# Single-sphere breakdown in an ultrathin oxide

## Premises and conventions

The oxide fills $0\le z\le t_{\rm ox}$ between two flat electrodes. Its gate area is a convex region of area $A$.

1. **Defects.** Each defect is a closed conducting sphere of radius $r$ whose centre lies in the oxide. Spheres may overlap.
2. **Statistics.** The centres form a homogeneous Poisson process of density $\rho$ (number per volume). The number of centres in a region of volume $V$ is Poisson distributed with mean $\rho V$, and the numbers in disjoint regions are independent.
3. **Contact.** A sphere contacts an electrode if it reaches the electrode plane. Two spheres are connected if they touch or overlap, that is, if their centres are at most $2r$ apart.
4. **Failure.** The oxide has failed if a connected chain of spheres, possibly a chain of one, contacts both electrodes.

$F$ is the probability of failure by any chain. $F_1$ is the probability that at least one sphere bridges the oxide alone.

## Step 1: where a bridging centre must lie

A sphere centred at height $z$ contacts the lower electrode if $z\le r$, and the upper one if $t_{\rm ox}-z\le r$. It bridges if both hold:

$$t_{\rm ox}-r\le z\le r .$$

The centre must also lie in the oxide, so the permitted heights are

$$\max(0,\,t_{\rm ox}-r)\le z\le \min(t_{\rm ox},\,r).$$

Let $\ell$ be the length of this interval.

- **$t_{\rm ox}\le r$.** The lower limit is $0$ and the upper limit is $t_{\rm ox}$. Every centre qualifies, and $\ell=t_{\rm ox}$.
- **$r<t_{\rm ox}<2r$.** The limits are $t_{\rm ox}-r$ and $r$. Hence $\ell=2r-t_{\rm ox}$.
- **$t_{\rm ox}\ge 2r$.** The interval is a single point or empty. Hence $\ell=0$.

For $t_{\rm ox}<2r$ the first two cases combine into

$$\ell=\min(t_{\rm ox},\,2r-t_{\rm ox}).$$

The two branches meet at $t_{\rm ox}=r$, where both give $\ell=r$. Below that thickness, $2r-t_{\rm ox}$ is longer than the oxide is thick. It then counts heights outside the oxide, where premise 1 puts no centres.

## Step 2: probability of a single-sphere bridge

Bridging centres are those in a slab of volume $A\ell$. By premise 2 their number $N_{\rm b}$ is Poisson distributed with mean $\rho A\ell$, so

$$P(N_{\rm b}=0)=e^{-\rho A\ell},\qquad F_1=1-e^{-\rho A\ell}.$$

The same result follows by counting all defects first. Their number $N$ has mean $\mu=\rho At_{\rm ox}$. Given $N=n$, the centres of a homogeneous Poisson process are independent and uniformly distributed, so each bridges with probability $p=\ell/t_{\rm ox}$. Then

$$P(N_{\rm b}=0)=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}(1-p)^n
=e^{-\mu}e^{\mu(1-p)}=e^{-\mu p}=e^{-\rho A\ell}.$$

## Step 3: bounds on total failure

One bridging sphere is already a chain between the electrodes, so $N_{\rm b}\ge1$ implies failure. A chain needs at least one sphere, so failure implies $N\ge1$. As events,

$$\{N_{\rm b}\ge1\}\subseteq\{\text{failure}\}\subseteq\{N\ge1\}.$$

Taking probabilities gives

$$1-e^{-\rho A\ell}\;\le\;F\;\le\;1-e^{-\rho At_{\rm ox}} .$$

**Case $t_{\rm ox}\le r$.** Here $\ell=t_{\rm ox}$, the two bounds coincide, and

$$\boxed{F=1-e^{-\rho At_{\rm ox}}\qquad(t_{\rm ox}\le r)}$$

This is exact under the premises. Longer chains add nothing, because each of their members bridges alone.

**Case $r<t_{\rm ox}<2r$.** Here $\ell=2r-t_{\rm ox}$, and

$$\boxed{F\ge F_1=1-e^{-\rho A(2r-t_{\rm ox})}\qquad(r<t_{\rm ox}<2r)}$$

## Step 4: the bound is strict for $r<t_{\rm ox}<2r$

It suffices to find a failure of positive probability that needs no single-sphere bridge. Take $\rho>0$. Inside the gate area choose a disc of area $a>0$ and diameter $d\le\sqrt{4r^2-t_{\rm ox}^2}$. Above this disc consider two boxes:

- a lower box, $0\le z<t_{\rm ox}-r$;
- an upper box, $r<z\le t_{\rm ox}$.

Each has volume $a(t_{\rm ox}-r)>0$. Since $t_{\rm ox}-r<r$, the boxes are disjoint from each other and from the bridging slab.

A centre in the lower box gives contact to the lower electrode, and one in the upper box gives contact to the upper electrode. The distance $s$ between two such centres obeys

$$s^2\le t_{\rm ox}^2+d^2\le4r^2,$$

so the two spheres are connected and the oxide fails. By independence, the probability that the bridging slab is empty while both boxes are occupied is

$$e^{-\rho A\ell}\left[1-e^{-\rho a(t_{\rm ox}-r)}\right]^2>0 .$$

This event is disjoint from $\{N_{\rm b}\ge1\}$. Therefore $F>F_1$ throughout $r<t_{\rm ox}<2r$.

## Step 5: consequences for $t_{\rm ox}\le r$

**Thickness at fixed density.** Differentiation gives

$$\frac{\partial F}{\partial t_{\rm ox}}=\rho A\,e^{-\rho At_{\rm ox}}>0 .$$

At fixed $\rho$ and $A$, a thicker layer in this range has the higher failure probability: added volume brings added defects, and each one bridges.

**Density at breakdown.** Let defects accumulate without being removed, with premise 2 valid at each stage. A path once formed then persists, so $F(\rho)$ is the cumulative distribution of the density $\rho_{\rm BD}$ at which the first path appears. Its mean is

$$\langle\rho_{\rm BD}\rangle=\int_0^\infty[1-F(\rho)]\,d\rho
=\int_0^\infty e^{-\rho At_{\rm ox}}\,d\rho=\frac{1}{At_{\rm ox}} .$$

The median follows from $e^{-\rho At_{\rm ox}}=1/2$:

$$\rho_{\rm med}=\frac{\ln2}{At_{\rm ox}} .$$

On Weibull axes,

$$\ln[-\ln(1-F)]=\ln\rho+\ln(At_{\rm ox}),$$

a line of slope 1 in $\ln\rho$.

**Time to breakdown.** Add the premise that the density grows with stress time $\tau$ as $\rho=\rho_1(\tau/\tau_1)^m$, with $m>0$ and $\rho_1$ the density at the reference time $\tau_1$. Substitution gives

$$F(\tau)=1-\exp\left[-\left(\frac{\tau}{\tau_{\rm c}}\right)^m\right],\qquad
\tau_{\rm c}=\tau_1(\rho_1At_{\rm ox})^{-1/m}.$$

The Weibull slope in time equals the growth exponent $m$. With the same growth law, two gate areas have characteristic times in the ratio

$$\frac{\tau_{\rm c}(A_2)}{\tau_{\rm c}(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/m}.$$

## Numerical illustration

Take a model SiO$_2$ layer of thickness $t_{\rm ox}=$ 0.4 nm under a square gate of side 100 nm. The sphere radius $r=$ 0.45 nm and the defect density $\rho=$ 10¹⁷ cm$^{-3}$ are assumed parameters, so the results are those of the model.

**Regime.** Since $t_{\rm ox}<r$, every defect bridges and $\ell=t_{\rm ox}$.

**Mean number of defects.**

$\mu=\rho At_{\rm ox}=$ 0.400

**Failure probability.**

$F=1-e^{-\mu}=$ 0.330

**Breakdown densities.** The mean density at breakdown is $1/(At_{\rm ox})=$ 2.50 × 10¹⁷ cm$^{-3}$, and the median is $\ln2/(At_{\rm ox})=$ 1.73 × 10¹⁷ cm$^{-3}$.

**Effect of choosing the wrong branch.** Here $2r-t_{\rm ox}=$ 0.500 nm, which exceeds the oxide thickness. Inserting it for $\ell$ would give 0.393 and overstate the failure probability. The correct value is $F=$ 0.330, the probability that the layer contains at least one defect.

How closely do the bounds of Step 3 confine the failure probability $F$ as the oxide thickness changes? The figure shows both bounds against $t_{\rm ox}$ for fixed $r=$ 0.45 nm, $\rho=$ 10¹⁷ cm$^{-3}$ and a gate side of 100 nm. Up to $t_{\rm ox}=r$ they coincide and give $F$ exactly; beyond it the lower bound falls to zero at $t_{\rm ox}=2r$ while the upper bound keeps rising, so $F$ is confined only to the widening gap between them.

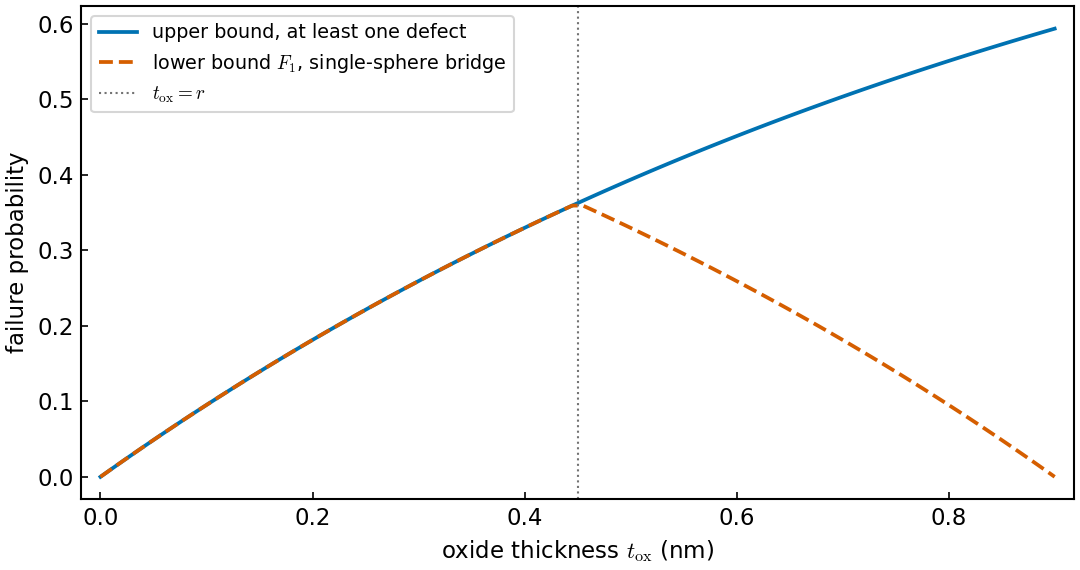

